\section*{Non-uniform scaling of the non-interacting kinetic energy}

We use Hartree atomic units, $\hbar=m_e=1$. An even number $N$ of electrons doubly occupies $N/2$ orthonormal orbitals $\phi_i$, forming a determinant $\Phi$ with density $n=2\sum_i|\phi_i|^2$. The kinetic operator splits as $\hat T=\hat T_x+\hat T_y+\hat T_z$, with
\begin{equation}
\langle\Phi|\hat T_x|\Phi\rangle=\sum_i\int|\partial_x\phi_i|^2\,d^3r ,
\end{equation}
where the double occupancy has cancelled the usual $1/2$. The non-interacting kinetic energy is the minimum over such determinants with density $n$,
\begin{equation}
T_s[n]=\min_{\Phi\to n}\langle\Phi|\hat T|\Phi\rangle ,
\label{eq:def}
\end{equation}
and we consider densities for which it is attained. The components $T_s^x$, $T_s^y$, $T_s^z$ are expectation values in a chosen minimiser, and $T_s^\perp=T_s^y+T_s^z$. A determinant that is a ground state in a local potential $v_s$, the Kohn--Sham potential, is a minimiser for its own density, because all its competitors have the same potential energy.

For $g>0$ define
\begin{equation}
n_g^x(x,y,z)=g\,n(gx,y,z),
\end{equation}
so that $g>1$ compresses the density along $x$ at fixed $N$. We shall prove three statements:
\begin{equation}
T_s[n_g^x]\le g^2T_s^x[n]+T_s^y[n]+T_s^z[n],
\label{eq:bound}
\end{equation}
\begin{equation}
T_s^x[n_g^x]\le g^2T_s^x[n],\qquad T_s^\perp[n_g^x]\ge T_s^\perp[n]\qquad(g>1),
\label{eq:parts}
\end{equation}
\begin{equation}
2T_s^x[n]=\int n\,x\,\frac{\partial v_s}{\partial x}\,d^3r+L_xF .
\label{eq:virial}
\end{equation}
In a rectangular box with hard walls at $x=0$ and $x=L_x$, $v_s$ is the smooth potential inside and $F$ is the outward force on the wall at $L_x$. For a system bound in open space the term $L_xF$ is absent.

Both derivations use the abbreviations
\begin{equation}
A=T_s^x[n],\quad B=T_s^\perp[n],\quad a=g^{-2}T_s^x[n_g^x],\quad b=T_s^\perp[n_g^x].
\end{equation}
At each prompt, write down your answer before reading on.

\section*{Route 1: trial determinants}

\textbf{Predict.} Which orbitals reproduce $n_g^x$, and what is their kinetic energy?

Take the minimiser $\Phi$ for $n$ and build $\Phi_g$ from
\begin{equation}
\phi_{i,g}(x,y,z)=g^{1/2}\phi_i(gx,y,z).
\end{equation}
The substitution $x'=gx$ shows that these orbitals are orthonormal, and their density is $n_g^x$. Each $x$ derivative brings a factor $g$, while the other derivatives bring none, so the kinetic energy is $g^2A+B$. Since $\Phi_g$ competes in the minimisation \eqref{eq:def} for $n_g^x$,
\begin{equation}
g^2a+b\le g^2A+B ,
\label{eq:forward}
\end{equation}
which is \eqref{eq:bound}.

\textbf{Predict.} To separate the components we need a second inequality. Where does it come from?

Scale the minimiser for $n_g^x$ by $1/g$. The result has density $n$ and kinetic energy $a+b$, so $A+B\le a+b$. Together with \eqref{eq:forward} this gives
\begin{equation}
g^2(a-A)\le B-b\le a-A .
\label{eq:chain}
\end{equation}
The outer members require $(g^2-1)(a-A)\le0$. For $g>1$ it follows that $a\le A$, and then $B-b\le0$. These are the two statements \eqref{eq:parts}. If \eqref{eq:bound} is strict for some $g>1$, the same steps make both of them strict.

\textbf{Predict.} What does the Rayleigh--Ritz principle say about $\Phi_g$ near $g=1$?

Let $\Phi$ be a ground state in $v_s$, and let $E(L_x)$ be the ground-state energy as the wall moves with $v_s$ held fixed. The trial state $\Phi_g$ fits a box of edge $L_x/g$, so
\begin{equation}
G(g)=g^2A+B+\int n(\mathbf r)\,v_s(x/g,y,z)\,d^3r-E(L_x/g)\ge0 .
\end{equation}
Because $G(1)=0$, the point $g=1$ is a minimum, and
\begin{equation}
G'(1)=2\langle\Phi|\hat T_x|\Phi\rangle-\int n\,x\,\partial_xv_s\,d^3r+L_x\frac{dE}{dL_x}=0 .
\end{equation}
This is \eqref{eq:virial} with $F=-dE/dL_x$. In open space $E$ is a constant and the last term drops out.

\textbf{Predict.} Can a single orbital do better than its scaled copy?

For two electrons the density fixes $\phi=\sqrt{n/2}\,e^{i\theta}$ up to its phase. The phase adds $\tfrac12\int n|\nabla\theta|^2d^3r$ to the kinetic energy, so a constant phase is a minimiser and
\begin{equation}
T_s^x[n]=\frac18\int\frac{(\partial_xn)^2}{n}\,d^3r ,
\end{equation}
with like expressions for $y$ and $z$. Inserting $n_g^x$ gives $a=A$ and $b=B$. For one orbital, \eqref{eq:bound} and \eqref{eq:parts} are equalities.

\section*{Route 2: differential equations}

Now we start from the Kohn--Sham equations. Suppose that for each $\lambda$ between 1 and $g^2$ the density $n_{\sqrt\lambda}^x$ belongs to a nondegenerate closed-shell ground state of a local potential, and that state and potential are differentiable in $\lambda$.

\textbf{Predict.} What becomes of the Hamiltonian in a coordinate that undoes the compression?

With $x'=\sqrt\lambda\,x$, and the prime then dropped, it becomes
\begin{equation}
\hat H_\lambda=\lambda\hat T_x+\hat T_y+\hat T_z+\hat W_\lambda,\qquad
\hat W_\lambda=\sum_{j=1}^N w_\lambda(\mathbf r_j),
\end{equation}
where $w_\lambda(x,y,z)=v_s[n_{\sqrt\lambda}^x](x/\sqrt\lambda,y,z)$. In this coordinate the walls stay put, and the normalised ground state $\Phi_\lambda$ has density $n$ for every $\lambda$. Its expectation values of $\hat T_x$ and $\hat T_y+\hat T_z$ are $a(\lambda)$ and $b(\lambda)$, with $a(1)=A$ and $b(1)=B$. Its energy is
\begin{equation}
E_\lambda=K(\lambda)+\int n\,w_\lambda\,d^3r,\qquad K=\lambda a+b=T_s[n_{\sqrt\lambda}^x].
\label{eq:energy}
\end{equation}
Differentiating the eigenvalue equation, with a dot for $d/d\lambda$, gives
\begin{equation}
(\hat H_\lambda-E_\lambda)\dot\Phi_\lambda=-(\hat T_x+\dot{\hat W}_\lambda-\dot E_\lambda)\Phi_\lambda .
\label{eq:response}
\end{equation}

\textbf{Predict.} Project \eqref{eq:response} first on $\Phi_\lambda$, then on $\dot\Phi_\lambda$. Does the unknown $\dot w_\lambda$ survive?

The first projection gives $\dot E_\lambda=a+\int n\,\dot w_\lambda\,d^3r$. On comparison with the derivative of \eqref{eq:energy} the potential cancels, leaving
\begin{equation}
\dot K=a,\qquad\text{hence}\qquad \dot b=-\lambda\dot a .
\end{equation}
In the second projection take the real part. The potential term is $\tfrac12\int\dot w_\lambda\,\dot n\,d^3r$, which vanishes because the density is fixed. The $\dot E_\lambda$ term vanishes because the norm is fixed. The kinetic term is $\dot a/2$, so
\begin{equation}
\dot a=-2Q,\qquad \dot b=2\lambda Q,\qquad
Q(\lambda)=\langle\dot\Phi_\lambda|\hat H_\lambda-E_\lambda|\dot\Phi_\lambda\rangle .
\end{equation}
Since $E_\lambda$ is the lowest eigenvalue, $Q\ge0$. Thus $a$ cannot rise and $b$ cannot fall as $\lambda$ grows, which proves \eqref{eq:parts}. Taylor's theorem with $\ddot K=-2Q$ then gives
\begin{equation}
T_s[n_g^x]=g^2A+B-2\int_1^{g^2}(g^2-\lambda)\,Q(\lambda)\,d\lambda .
\label{eq:deficit}
\end{equation}
The integral is non-negative on both sides of $g=1$, since for $g<1$ both the factor $g^2-\lambda$ and the direction of integration change sign. This proves \eqref{eq:bound}. A single ground-state orbital is $\sqrt{n/2}$ for every $\lambda$, so $Q=0$ and equality holds.

\textbf{Predict.} Which multiplier turns the orbital equation into a relation for $T_s^x$ alone?

Choose real orbitals, multiply $-\tfrac12\nabla^2\phi+(v_s-\varepsilon)\phi=0$ by $2x\,\partial_x\phi+\phi$, and integrate by parts, with $\phi=0$ on the walls:
\begin{align}
\int(v_s-\varepsilon)\,\partial_x(x\phi^2)\,d^3r&=-\int\phi^2x\,\partial_xv_s\,d^3r,\\
-\frac12\int\partial_x^2\phi\,(2x\,\partial_x\phi+\phi)\,d^3r&=\int(\partial_x\phi)^2d^3r-\frac{L_x}{2}\int_{x=L_x}(\partial_x\phi)^2dy\,dz,\\
-\frac12\int\partial_y^2\phi\,(2x\,\partial_x\phi+\phi)\,d^3r&=\frac12\int\partial_x\!\left[x(\partial_y\phi)^2\right]d^3r=0 .
\end{align}
The $z$ term vanishes like the $y$ term. Adding the terms and summing over the doubly occupied orbitals gives \eqref{eq:virial} with
\begin{equation}
F=\sum_i\int_{x=L_x}(\partial_x\phi_i)^2\,dy\,dz .
\label{eq:force}
\end{equation}
Comparison with Route 1 identifies this surface integral with $-dE/dL_x$. In open space the surface term vanishes for decaying orbitals.

\section*{What each route assumes}

For the inequalities, Route 1 assumes that minimisers exist for the two densities $n$ and $n_g^x$. It uses no potential and allows degeneracy. For the virial relation it adds that $\Phi$ is a ground state in $v_s$ and that $G$ is differentiable at $g=1$.

Route 2 assumes a nondegenerate ground state and a local potential, both differentiable in $\lambda$, along the whole path from $n$ to $n_g^x$. In return it supplies the deficit in \eqref{eq:deficit}. Its virial relation needs a minimiser with smooth orbitals that solve the orbital equation and vanish on the walls or decay fast enough to remove the surface terms.

\section*{Free electrons in a strained box}

Put four electrons in a box with $v_s=0$ inside and edges $L_x>L_y=L_z=L$. Define
\begin{equation}
u_k(x)=\sqrt{\frac2{L_x}}\sin\frac{k\pi x}{L_x},\quad
p(y)=\sqrt{\frac{2}{L}}\sin\frac{\pi y}{L},\quad
\epsilon_x=\frac{\pi^2}{2L_x^2},\quad \epsilon=\frac{\pi^2}{2L^2}.
\end{equation}
The occupied orbitals are $u_1(x)p(y)p(z)$ and $u_2(x)p(y)p(z)$, so $A=10\epsilon_x$ and $B=8\epsilon$. Equation \eqref{eq:force} gives $L_xF/2=10\epsilon_x=A$: the wall term supplies the whole of \eqref{eq:virial}.

\textbf{Predict.} Shorten the edge to $L_x/g$. How long do the scaled orbitals remain the ground state?

The first excitation costs $3g^2\epsilon_x$ along $x$ and $3\epsilon$ across it. For $g\le g_c=L_x/L$ the scaled determinant is therefore a ground state, and
\begin{equation}
T_s[n_g^x]=10g^2\epsilon_x+8\epsilon\qquad(g\le g_c).
\end{equation}
At $g_c$ the levels cross, which violates the nondegeneracy premise of Route 2, so we continue with Route 1. Beyond $g_c$ the ground-state energy of the box is $4g^2\epsilon_x+14\epsilon$. It is a lower bound on $T_s[n_g^x]$, because every determinant with density $n_g^x$ lies in that box.

\textbf{Predict.} How could orbitals with the same density spend less kinetic energy along $x$?

Give them the same $x$ dependence and make them orthogonal along $y$. With $\rho=u_1^2+u_2^2$ and $S(y)=\int_0^yp^2\,dy'$, take
\begin{equation}
\psi_\pm=\sqrt{\rho(x)/2}\;p(y)\,e^{\pm i\pi S(y)}\,p(z).
\end{equation}
They have density $n$, and their overlap is $\int_0^1e^{2\pi iS}dS=0$. Their $z$ energy is $4\epsilon$. Since $\int_0^Lp^6dy=5/(2L^2)$, their $y$ energy is $2\int_0^L(p'^2+\pi^2p^6)\,dy=14\epsilon$. Their $x$ energy is
\begin{align}
\int_0^{L_x}\left[(\sqrt\rho)'\right]^2dx
&=\int_0^{L_x}\left[u_1'^2+u_2'^2-\frac{(u_1u_2'-u_2u_1')^2}{\rho}\right]dx\nonumber\\
&=10\epsilon_x-\frac{16\epsilon_x}{\pi}\int_0^\pi\frac{\sin^4t\,dt}{1+4\cos^2t}
=(17-5\sqrt5)\,\epsilon_x .
\end{align}
Here $t=\pi x/L_x$; the last integrand equals $\tfrac{1}{4}\cos^2t-(\tfrac{3}{4})^2+(\tfrac{5}{4})^2(1+4\cos^2t)^{-1}$, and $(1+4\cos^2t)^{-1}$ has mean value $1/\sqrt5$. Scaling these orbitals gives a second bound,
\begin{equation}
T_s[n_g^x]\le(17-5\sqrt5)\,g^2\epsilon_x+18\epsilon .
\label{eq:trial}
\end{equation}
It lies below $10g^2\epsilon_x+8\epsilon$ when
\begin{equation}
g>g_*=\frac{L_x}{L}\sqrt{\frac{10}{5\sqrt5-7}} ,
\end{equation}
so for $g>g_*$ the inequalities \eqref{eq:bound} and \eqref{eq:parts} are strict.

For $L_x$ = 3 nm and $L$ = 2 nm, restoring $\hbar^2/m_e$ gives $\epsilon_x$ = 41.8 meV, $\epsilon$ = 94.0 meV and, before compression, $F$ = 0.279 eV/nm. Equality holds up to $g_c$ = 1.50, and strict inequality is proved beyond $g_*$ = 2.32. At $g$ = 3, the right side of \eqref{eq:bound} is 4.51 eV, while the box ground state and \eqref{eq:trial} confine $T_s[n_g^x]$ between 2.82 eV and 3.88 eV.

The energy $g^2A+B$ of the scaled determinant coincides with the box ground-state energy up to $g_c$ and rises above it beyond, as the plot against $g$ shows for $L_x$ = 3 nm and $L$ = 2 nm. The energy \eqref{eq:trial} of the scaled orbitals $\psi_\pm$ starts higher but grows more slowly, and becomes the better upper bound at $g_*$. At every $g$, $T_s[n_g^x]$ lies between the ground-state curve and the lower of the other two, so these bounds leave open whether \eqref{eq:bound} is strict between $g_c$ and $g_*$.

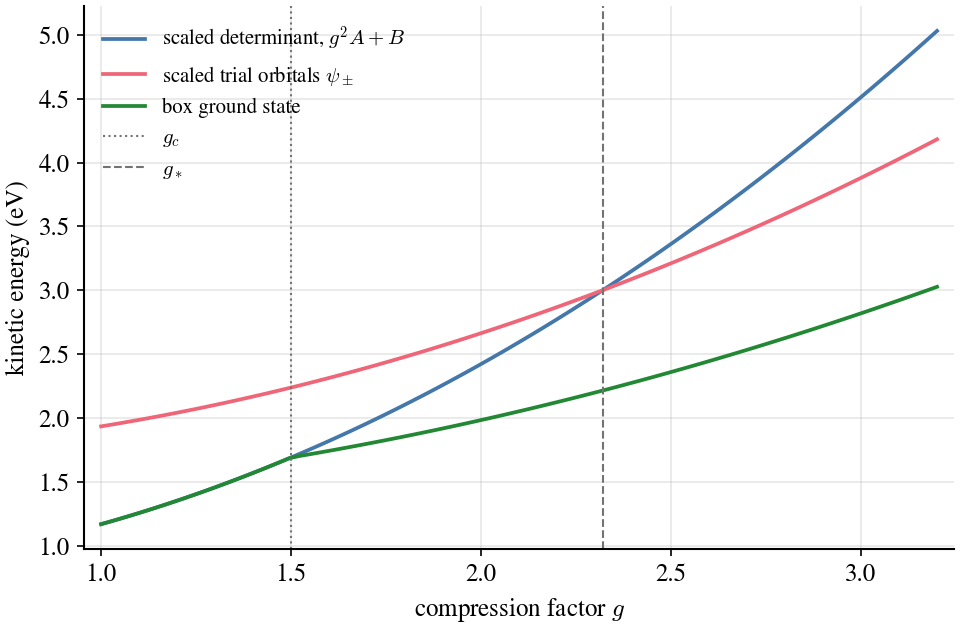

\section*{Thomas--Fermi scaling}

\textbf{Predict.} Which power of $g$ does $T_{\rm TF}[n]=\tfrac3{10}(3\pi^2)^{2/3}\int n^{5/3}d^3r$ acquire?

The integrand supplies $g^{5/3}$ and the volume element $g^{-1}$, so
\begin{equation}
T_{\rm TF}[n_g^x]=g^{2/3}\,T_{\rm TF}[n].
\end{equation}
Assign one third of $T_{\rm TF}$ to each direction, as for a Fermi sphere. With $s=g^{2/3}$, the right side of \eqref{eq:bound} then exceeds the left by
\begin{equation}
\left(\frac{g^2+2}{3}-g^{2/3}\right)T_{\rm TF}[n]=\frac{(s-1)^2(s+2)}{3}\,T_{\rm TF}[n].
\end{equation}
This is positive for every $g\ne1$. The Thomas--Fermi functional therefore obeys the bound, but misses the equality that $T_s$ satisfies for one orbital and for the four-electron box with $g\le g_c$.